Dear Martin,

A resist that becomes more sensitive as it warms prints a wider line when the shot heats it. For your ZEP-type resist, with a sensitivity coefficient of 0.3 percent per K and a final temperature rise of 30 K, the widening follows from the logarithmic slope of the dose at the line edges. Below I first make a mistake on purpose, by using the plain slope instead, and then repair it.

\subsection*{Premises shared by both derivations}

Let $x$ be the distance from the centre of the line and $D(x)$ the dose that the complete shot deposits there. The profile is symmetric about $x=0$ and falls outwards at the edges. The dose arrives at a constant rate from $t=0$ to $t=t_s$. Meanwhile the temperature rise, counted from the temperature at which the resist was calibrated, is the same at both edges and follows
\begin{equation}
T(t)=T_p\sqrt{t/t_s}.
\label{eq:heat}
\end{equation}
Each increment of dose counts with the weight $1+aT$ that holds at the moment of its arrival. The effective dose of the shot is therefore
\begin{equation}
E(x)=\frac{D(x)}{t_s}\int_0^{t_s}\bigl[1+aT(t)\bigr]\,dt = D(x)\,(1+s),\qquad s=a\bar T ,
\label{eq:eff}
\end{equation}
where the dose-weighted temperature rise is
\begin{equation}
\bar T=\frac{1}{t_s}\int_0^{t_s}T_p\sqrt{t/t_s}\,dt=\frac{2}{3}\,T_p .
\label{eq:tbar}
\end{equation}
With your values $\bar T$ is 20 K, and $s$ is 6 percent.

I treat the resist as positive in tone, with a sharp threshold: it clears wherever $E\ge D_{\mathrm{th}}$, and heating leaves $D_{\mathrm{th}}$ unchanged. The line is the cleared trench. The dose is set so that without heating its edges lie at $x=\pm b$, which means $D(b)=D_{\mathrm{th}}$.

For numbers I need a profile. Take a model line with an assumed cold width $2b$ of 50 nm, written with uniform incident dose between $-b$ and $b$, and blurred by a normalised Gaussian with an assumed standard deviation $\sigma$ of 10 nm. Let $D_0$ be the dose inside a large area written with the same incident dose. The normalised profile $g=D/D_0$ is then
\begin{equation}
g(x)=\frac12\left[\operatorname{erf}\frac{x+b}{\sqrt2\,\sigma}-\operatorname{erf}\frac{x-b}{\sqrt2\,\sigma}\right].
\label{eq:profile}
\end{equation}
Its value at the edge and the size of its slope there are
\begin{equation}
g_e=g(b)=\frac12\operatorname{erf}\frac{\sqrt2\,b}{\sigma},\qquad
G=-g'(b)=\frac{1-e^{-2b^2/\sigma^2}}{\sqrt{2\pi}\,\sigma}.
\label{eq:edge}
\end{equation}
For the model line $g_e$ is 0.500 and $G$ is 0.0399 per nm.

\subsection*{Wrong attempt}

The argument in this section is wrong, and so is its answer.

Heating raises the effective dose by $s$. The edge moves outwards by $\delta$ until the falling profile has used up this gain. Over a small distance the profile falls by $G\delta$, so
\begin{equation}
G\,\delta=s \qquad\text{(wrong)}.
\label{eq:wrongline}
\end{equation}
Both edges move, and the line widens by
\begin{equation}
\Delta W_{\mathrm{wrong}}=2\delta=\frac{2s}{G}=\frac{4}{3}\,\frac{aT_p}{G}\qquad\text{(wrong)}.
\label{eq:wrongresult}
\end{equation}
For the model line this gives 3.01 nm, a wrong value.

\subsection*{The symptom}

The units give no warning. Since $g$ is a pure number, $G$ is an inverse length, and the quotient in \eqref{eq:wrongresult} is a length, as it should be.

The symptom appears when you choose another reference for the dose. Suppose you divide your dose map by the threshold $D_{\mathrm{th}}$, while I divide mine by the large-area dose $D_0$. We describe the same exposure. Your profile is $D/D_{\mathrm{th}}=g/g_e$, and its slope at the edge has the size $G/g_e$. If you put that slope into the recipe of the wrong attempt, you obtain a widening of $2sg_e/G$, or 1.50 nm. I obtained 3.01 nm. One trench has received two widths.

In general, if the reference dose is multiplied by a factor $k$, every normalised slope is divided by $k$, and the predicted widening is multiplied by $k$. Yet the condition that fixes the heated edge,
\begin{equation}
(1+s)\,D(b+\delta)=D(b),
\label{eq:condition}
\end{equation}
keeps its solution $\delta$ when both sides are divided by the same reference dose. A correct formula for $\delta$ must share this property, and \eqref{eq:wrongresult} lacks it.

\subsection*{The faulty line}

The fault is in \eqref{eq:wrongline}. Its left side is an absolute drop of the normalised dose. Its right side is a relative gain. A relative gain $s$ at a place where the normalised dose is $g_e$ amounts to an absolute gain $sg_e$. The line should read
\begin{equation}
G\,\delta=s\,g_e ,
\label{eq:mendedline}
\end{equation}
to first order in $s$. Dividing by $g_e$ turns the plain slope into the slope relative to the dose at the edge, and this is the step that the wrong attempt left out. It also explains why your normalisation gave a different answer: with $D_{\mathrm{th}}$ as the reference, the normalised dose at the edge equals 1, and the missing division changes nothing.

\subsection*{The mended derivation}

Start from \eqref{eq:condition} and take logarithms:
\begin{equation}
\ln(1+s)=\ln D(b)-\ln D(b+\delta).
\label{eq:log}
\end{equation}
Define the logarithmic slope at the edge,
\begin{equation}
\mathrm{ILS}=\left|\frac{d\ln D}{dx}\right|_{x=b}=\frac{|D'(b)|}{D(b)}=\frac{G}{g_e}.
\label{eq:ils}
\end{equation}
To first order the left side of \eqref{eq:log} is $s$ and the right side is $\mathrm{ILS}\,\delta$. Hence $\delta=s/\mathrm{ILS}$. By symmetry the other edge moves outwards by the same distance, and with $s=\frac23aT_p$ the widening is
\begin{equation}
\Delta W=2\delta=\frac{4}{3}\,\frac{aT_p}{\mathrm{ILS}} .
\label{eq:result}
\end{equation}
The reference dose cancels in \eqref{eq:ils}, so the symptom is gone.

For the model line the logarithmic slope is 0.0798 per nm, and the line widens by 1.50 nm.

To see what the first-order step leaves out, expand \eqref{eq:condition} one order further, with all derivatives taken at $x=b$. Write $\delta=\delta_1+\delta_2$, where $\delta_1$ is proportional to $s$ and $\delta_2$ to $s^2$. The two orders read
\begin{equation}
D'\delta_1+sD=0,\qquad
D'\delta_2+sD'\delta_1+\tfrac12D''\delta_1^2=0 .
\label{eq:orders}
\end{equation}
The first equation returns $\delta_1=s/\mathrm{ILS}$, because $D'$ is negative. The second then gives
\begin{equation}
\delta=\frac{s}{\mathrm{ILS}}\left[1+s\left(\frac{D\,D''}{2D'^2}-1\right)\right]
\label{eq:second}
\end{equation}
through second order. For the profile \eqref{eq:profile} the second derivative at the edge is
\begin{equation}
g''(b)=-\frac{2b}{\sigma^2}\,\frac{e^{-2b^2/\sigma^2}}{\sqrt{2\pi}\,\sigma}.
\label{eq:curv}
\end{equation}
With this term the widening becomes 1.41 nm. A numerical solution of \eqref{eq:condition}, without any expansion, gives 1.42 nm. The second-order value lies closer to it than the first-order value does, and the wrong value lies farther away than either.

The widening of the model line is plotted against the final temperature rise $T_p$, with $a$ held at 0.3 percent per K, the cold width at 50 nm and $\sigma$ at 10 nm. The first-order result follows the numerical solution closely at small $T_p$ and rises gradually above it as the shot gets hotter. The wrong attempt is too steep from the start.

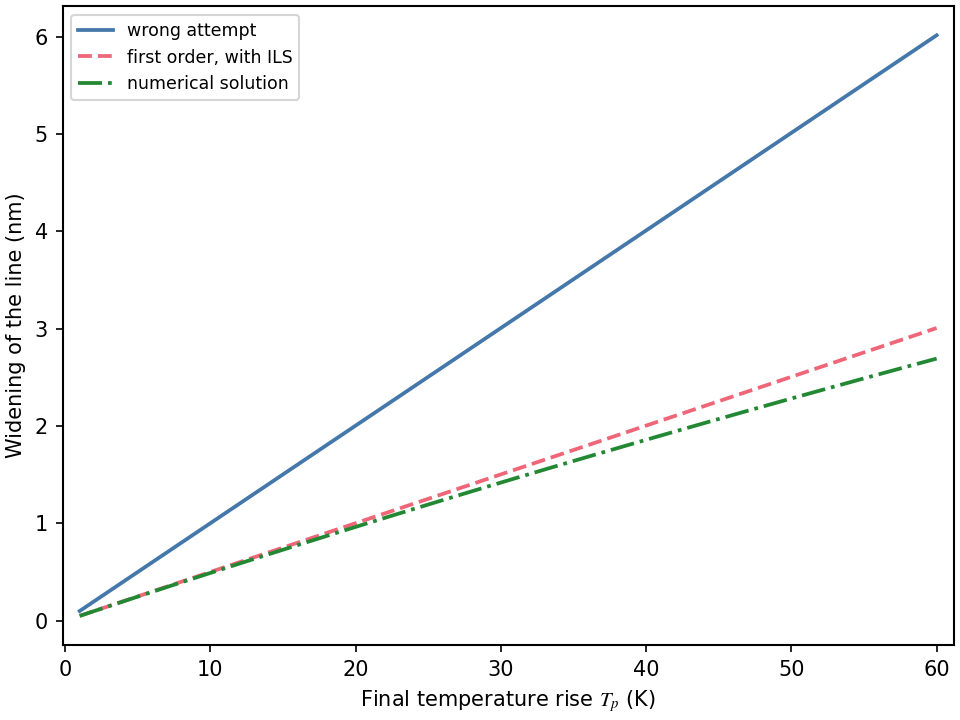

\subsection*{The size of the error}

Dividing \eqref{eq:wrongresult} by \eqref{eq:result} gives
\begin{equation}
\frac{\Delta W_{\mathrm{wrong}}}{\Delta W}=\frac{\mathrm{ILS}}{G}=\frac{1}{g_e}.
\label{eq:ratio}
\end{equation}
The coefficient $a$ and the temperature $T_p$ have cancelled, so a cooler shot does not improve this ratio. At your 0.3 percent per K and 30 K, the slip predicts 3.01 nm where the first-order result is 1.50 nm. It is too large by 1.50 nm, a factor of 2.00. Relative to the cold width of the model line, the predicted widening is 6.02 percent instead of 3.01 percent. The lengths in nm belong to the assumed profile. The factor $1/g_e$ holds for any smooth symmetric profile under the premises above, with its own $g_e$.

The slip also hides the effect of a uniform dose floor. Add a floor $B$, in units of $D_0$, that arrives during the same shot and at the same constant rate. Adjust $D_0$ so that the cold edges stay at $\pm b$, and keep $T_p$ fixed. The floor leaves $G$ unchanged but raises the normalised dose at the edge to $g_e+B$. The correct first-order widening is then
\begin{equation}
\Delta W_B=\frac{4}{3}\,aT_p\,\frac{g_e+B}{G}.
\label{eq:floor}
\end{equation}
For an assumed floor of 0.3 it is 2.41 nm, larger than without the floor. The wrong formula still returns 3.01 nm, because a constant has no slope. The ratio of wrong to right is now $1/(g_e+B)$, or 1.25. If $g_e+B$ exceeded 1, the slip would predict too small a widening.

\subsection*{A way to use your own dose series}

You can obtain the required slope without a model profile. Expose the line with negligible heating, so that $s$ may be set to zero, and multiply the whole dose profile by $1+\varepsilon$. The edge condition is \eqref{eq:condition} with $\varepsilon$ in place of $s$. The cold width $W$ therefore obeys
\begin{equation}
\frac{dW}{d\ln D}=\frac{2}{\mathrm{ILS}}
\label{eq:latitude}
\end{equation}
at the working dose, and \eqref{eq:result} becomes
\begin{equation}
\Delta W=\frac23\,aT_p\,\frac{dW}{d\ln D}.
\label{eq:practical}
\end{equation}
For the model line, a dose increase of 1 percent widens the cold trench by 0.251 nm to first order. Heating acts like a dose increase of 6 percent and widens it by 6 times that amount. Plot your measured widths against the logarithm of the dose: the slope of that plot already contains the division by the dose at the edge.

Yours,

Clara